# Crossover radius in point-exposure calibration

I want to read the parameters of a double-Gaussian proximity kernel from the radii of isolated dots exposed with increasing charge. The data are plotted as the logarithm of charge against squared radius. Two straight lines organise this plot. I derive them, find where they cross, and work out how the curve passes from one to the other.

## Premises and conventions

1. The beam delivers a charge $q$ at one point of a laterally uniform resist film on a thick substrate. The absorbed energy at lateral distance $r$ is proportional to $q f(r)$, with

$$f(r)=\frac{1}{\pi(1+\eta)}\left[\frac{1}{\alpha^2}e^{-r^2/\alpha^2}+\frac{\eta}{\beta^2}e^{-r^2/\beta^2}\right].$$

Here $\alpha$ is the forward range, which includes the beam size, $\beta$ is the backscatter range, and $\eta>0$. I take $0<\alpha<\beta$. The ranges are $1/e$ radii: a Gaussian written with standard deviation $\sigma$ per axis has $\alpha^2=2\sigma^2$.

2. The resist is negative and has a sharp threshold. After development it remains where $q f(r)\ge D_0$. Development adds no lateral bias.

3. Each dot is isolated. I turn this into a spacing condition below.

4. The condition $\eta\alpha^2<\beta^2$ holds. It places the crossover at a positive radius.

The normalisation fixes the meaning of $\eta$ and $D_0$. For any range $g$, the substitution $t=r^2/g^2$ gives

$$\int_0^\infty \frac{1}{g^2}e^{-r^2/g^2}\,2\pi r\,dr=\pi\int_0^\infty e^{-t}\,dt=\pi .$$

The bracket in $f$ therefore integrates to $\pi(1+\eta)$ over the plane, and $f$ integrates to one. The backscatter part carries $\eta$ times the energy of the forward part. A uniform areal dose $D$ over an unbounded area gives $D\int f\,dA=D$ at every point, so $D_0$ is the threshold areal dose of a large uniform pattern.

## From the threshold to the charge

Both terms of $f$ decrease with $r$. The region $q f\ge D_0$ is then a disk, and its edge satisfies $q f(r)=D_0$. I write $u=r^2$ and define two charges,

$$Q_f=\pi D_0(1+\eta)\alpha^2,\qquad Q_b=\pi D_0(1+\eta)\frac{\beta^2}{\eta}.$$

Dividing the edge condition by $qD_0$ gives

$$\frac1q=\frac{f(r)}{D_0}=\frac{e^{-u/\alpha^2}}{Q_f}+\frac{e^{-u/\beta^2}}{Q_b}. \tag{1}$$

The two contributions add as reciprocal charges. At $u=0$ the equation gives the smallest charge that leaves a dot,

$$q_{\min}=\frac{Q_fQ_b}{Q_f+Q_b}.$$

For each $q>q_{\min}$ there is one radius, because the right side of (1) falls continuously and strictly from $1/q_{\min}$ to zero.

For the logarithm I need a fixed reference charge $q_0$, and I set $y=\ln(q/q_0)$. Changing $q_0$ shifts the plot vertically and leaves slopes and crossing radius unchanged.

## The two lines

If I keep the forward term of (1) alone, I get

$$y_f(u)=\ln\frac{Q_f}{q_0}+\frac{u}{\alpha^2}.$$

The backscatter term alone gives

$$y_b(u)=\ln\frac{Q_b}{q_0}+\frac{u}{\beta^2}.$$

These are straight lines in $u=r^2$ with slopes $1/\alpha^2$ and $1/\beta^2$. The forward line is steeper because $\alpha<\beta$. It starts lower because premise 4 means $Q_f<Q_b$. The lines therefore cross once at positive $u$.

The true curve lies below both lines: the right side of (1) exceeds each of its terms, so $q$ is smaller than either single-term charge. The backscatter line is the asymptote of the curve at large $r$, and the curve has no sharp corner.

## The crossover radius

The lines cross where the two energy terms are equal:

$$\frac{1}{\alpha^2}e^{-r_c^2/\alpha^2}=\frac{\eta}{\beta^2}e^{-r_c^2/\beta^2}.$$

I multiply by $\beta^2e^{r_c^2/\alpha^2}/\eta$, which gives

$$\frac{\beta^2}{\eta\alpha^2}=\exp\left[r_c^2\left(\frac1{\alpha^2}-\frac1{\beta^2}\right)\right].$$

With the abbreviation $\delta=1/\alpha^2-1/\beta^2>0$, the logarithm yields

$$\boxed{\,r_c^2=\frac{\ln\left[\beta^2/(\eta\alpha^2)\right]}{1/\alpha^2-1/\beta^2}=\frac{1}{\delta}\ln\frac{Q_b}{Q_f}\,} \tag{2}$$

The numerator is positive by premise 4. The threshold $D_0$ has cancelled: it moves both lines up or down together. If premise 4 failed, the backscatter term would be at least as large as the forward term at $r=0$. It also decays more slowly, so it would then dominate at every positive radius.

## How the curve turns

Let $x=\delta(u-r_c^2)$. The ratio of the backscatter term to the forward term in (1) is

$$\frac{Q_f}{Q_b}e^{\delta u}=e^{-\delta r_c^2}e^{\delta u}=e^x .$$

The forward share of the energy at the dot edge is therefore

$$p=\frac{1}{1+e^x}.$$

Differentiating $y=-\ln(q_0/q)$ with the help of (1), I find the slope as a weighted mean:

$$\frac{dy}{du}=\frac{p}{\alpha^2}+\frac{1-p}{\beta^2}. \tag{3}$$

Since $dp/du=-\delta p(1-p)$, a second derivative gives

$$\frac{d^2y}{du^2}=-\delta^2p(1-p)<0. \tag{4}$$

The curve is concave. Its slope falls steadily towards the backscatter value. At $r_c$ the shares are equal, and the slope is $(1/\alpha^2+1/\beta^2)/2$. The product $p(1-p)$ is largest at $p=1/2$, so the second derivative also has its largest magnitude at $r_c$.

Next I need the distance from the lines. Factoring the forward term out of (1) gives $y=y_f-\ln(1+e^x)$. Factoring out the backscatter term gives $y=y_b-\ln(1+e^{-x})$. For $x<0$ the forward line is the lower one, and for $x>0$ the backscatter line is. Both cases combine into

$$\min(y_f,y_b)-y=\ln\left(1+e^{-|x|}\right). \tag{5}$$

This gap peaks at $r_c$ with the value $\ln2$. The actual charge there is half the charge read at the intersection of the lines:

$$q_c=\frac{Q_f}{2}e^{r_c^2/\alpha^2}.$$

Equation (5) also tells me which points belong in a straight-line fit. For a permitted gap $\varepsilon<\ln2$, I solve $\ln(1+e^{-|x|})=\varepsilon$ and exclude the interval

$$|r^2-r_c^2|<w,\qquad w=-\frac{\ln(e^{\varepsilon}-1)}{\delta}. \tag{6}$$

On the forward side the gap does not shrink to zero. At $r=0$ it is $\ln(1+Q_f/Q_b)$. Forward points that meet the tolerance exist when $\varepsilon$ is at least this large. On the backscatter side the gap tends to zero as $r$ grows.

A chord drawn across the turn mixes the two ranges. Its slope is the average of (3) over the interval, so it lies between $1/\beta^2$ and $1/\alpha^2$. If I interpret it as a forward slope, the apparent range is

$$\alpha_{\rm app}=\sqrt{\frac{r_2^2-r_1^2}{\ln(q_2/q_1)}}>\alpha. \tag{7}$$

## Reading the parameters back

Suppose the two lines have slopes $m_f,m_b$ and intercepts $A,B$ at $u=0$. The slopes give $\alpha^2=1/m_f$ and $\beta^2=1/m_b$. The intercept difference is $B-A=\ln(Q_b/Q_f)=\ln[\beta^2/(\eta\alpha^2)]$, so

$$\eta=\frac{m_f}{m_b}e^{-(B-A)},\qquad D_0=\frac{q_0e^{A}m_f}{\pi(1+\eta)}.$$

Four fitted numbers thus determine four parameters. The crossing gives the same information as the intercept difference, since $r_c^2=(B-A)/(m_f-m_b)$.

Solving (2) for $\eta$ shows how an error in $r_c$ propagates. With $\alpha$ and $\beta$ held fixed, replacing $r_c$ by $r_c+\Delta$ changes the inferred ratio from $\eta$ to

$$\eta'=\eta\exp\left[-\delta(2r_c\Delta+\Delta^2)\right]. \tag{8}$$

The radius enters an exponent. A crossover placed too far out therefore gives too small an $\eta$.

## When the dots are isolated

Let another dot have isolated radius $r_k$ and charge $q_k=D_0/f(r_k)$. At distance $d\ge r_k$ from its centre it contributes the fraction $f(d)/f(r_k)$ of the threshold. Between $r_k$ and $d$ the backscatter term falls by the factor $e^{-(d^2-r_k^2)/\beta^2}$. The forward term falls by at least as much, because $\alpha<\beta$. Hence

$$\frac{f(d)}{f(r_k)}\le e^{-(d^2-r_k^2)/\beta^2}.$$

For $M$ other dots of radius at most $r_{\max}$, the total background stays at or below a fraction $b<1$ of the threshold if every distance to their centres satisfies

$$d^2\ge r_{\max}^2+\beta^2\ln\frac{M}{b}. \tag{9}$$

A background $b'D_0$ with $0\le b'\le b$ replaces the edge condition by $qf(r)=D_0(1-b')$. It lowers $y$ at a given radius by $-\ln(1-b')$, which is at most $-\ln(1-b)$. The distance $d$ runs to the measured edge, so a centre-to-centre spacing of $d+r_{\max}$ is sufficient.

## Illustration: dots in HSQ on bulk silicon

I take a model of dots written at 100 kV in hydrogen silsesquioxane (HSQ) on bulk silicon. The beam voltage enters through the kernel parameters. I assume $\alpha=$ 10 nm, $\beta=$ 30 µm, $\eta=$ 0.6 and a threshold dose $D_0=$ 10 C/m². All results below belong to this model.

The logarithm in (2) is 16.5, and the crossover radius is

$r_c=$ 40.6 nm.

The smallest charge that leaves a dot is 5.03 × 10⁻¹⁵ C. At the crossover the charge is $q_c=$ 3.77 × 10⁻⁸ C, half of the value at the intersection of the lines.

Equation (1) and the share $p$ give the following series:

| Dot radius (nm) | Charge (C) | Forward share $p$ |
|---|---|---|
| 30 | 4.07 × 10⁻¹¹ | 0.999 |
| 35 | 1.04 × 10⁻⁹ | 0.986 |
| 40 | 2.80 × 10⁻⁸ | 0.628 |
| 45 | 7.36 × 10⁻⁸ | 0.0235 |
| 50 | 7.54 × 10⁻⁸ | 2.08 × 10⁻⁴ |

From the first radius to the second, the charge rises by a factor of 25.4. From the fourth to the fifth, it rises by a factor of 1.02. The edge has passed from forward control to backscatter control.

The charge $q$ is plotted on a logarithmic scale against $r^2$, with $\alpha=$ 10 nm, $\beta=$ 30 µm, $\eta=$ 0.6 and $D_0=$ 10 C/m² held fixed. The full curve from (1) follows the steep forward line, turns smoothly below the intersection at $r_c^2$ and then joins the backscatter line, which looks flat over this range.

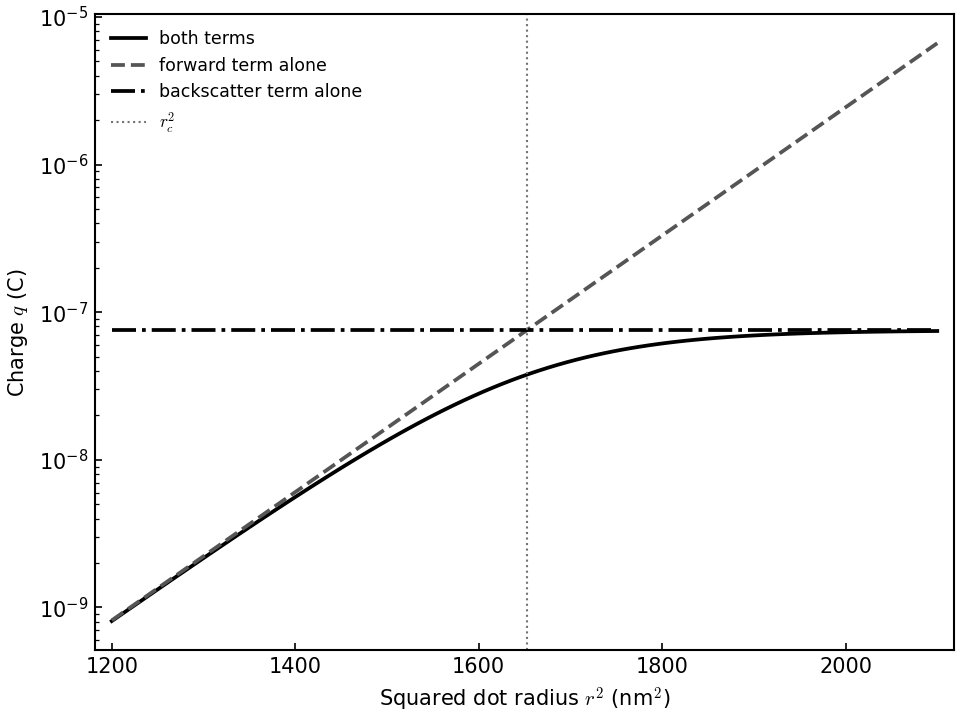

For a permitted gap of 0.05 in $\ln q$, equation (6) excludes radii between 36.8 nm and 44.2 nm from the line fits. The chord through the first two table points gives $\alpha_{\rm app}=$ 10.0 nm. The chord from the second to the fourth point spans the crossover and gives 13.7 nm, although the model's forward range is 10 nm.

The table cannot supply $\beta$ by itself, since it stops at radii far below that range. Going on from the last table point to $r=\beta$ raises $\ln q$ by 1.00. The backscatter slope has to be read over squared radii comparable with $\beta^2$ if the rise in $\ln q$ is to be of order one.

The crossover radius is a sensitive route to $\eta$. If I place it 1 nm too far out while keeping both ranges fixed, (8) returns $\eta'=$ 0.263 instead of 0.6.

Finally, I check the layout of the five dots. With $M=4$ other dots and a permitted background fraction of 0.01, condition (9) requires $d\ge$ 73.4 µm. At a centre-to-centre spacing of 73.5 µm or more, the five dots can be treated as isolated within that background allowance.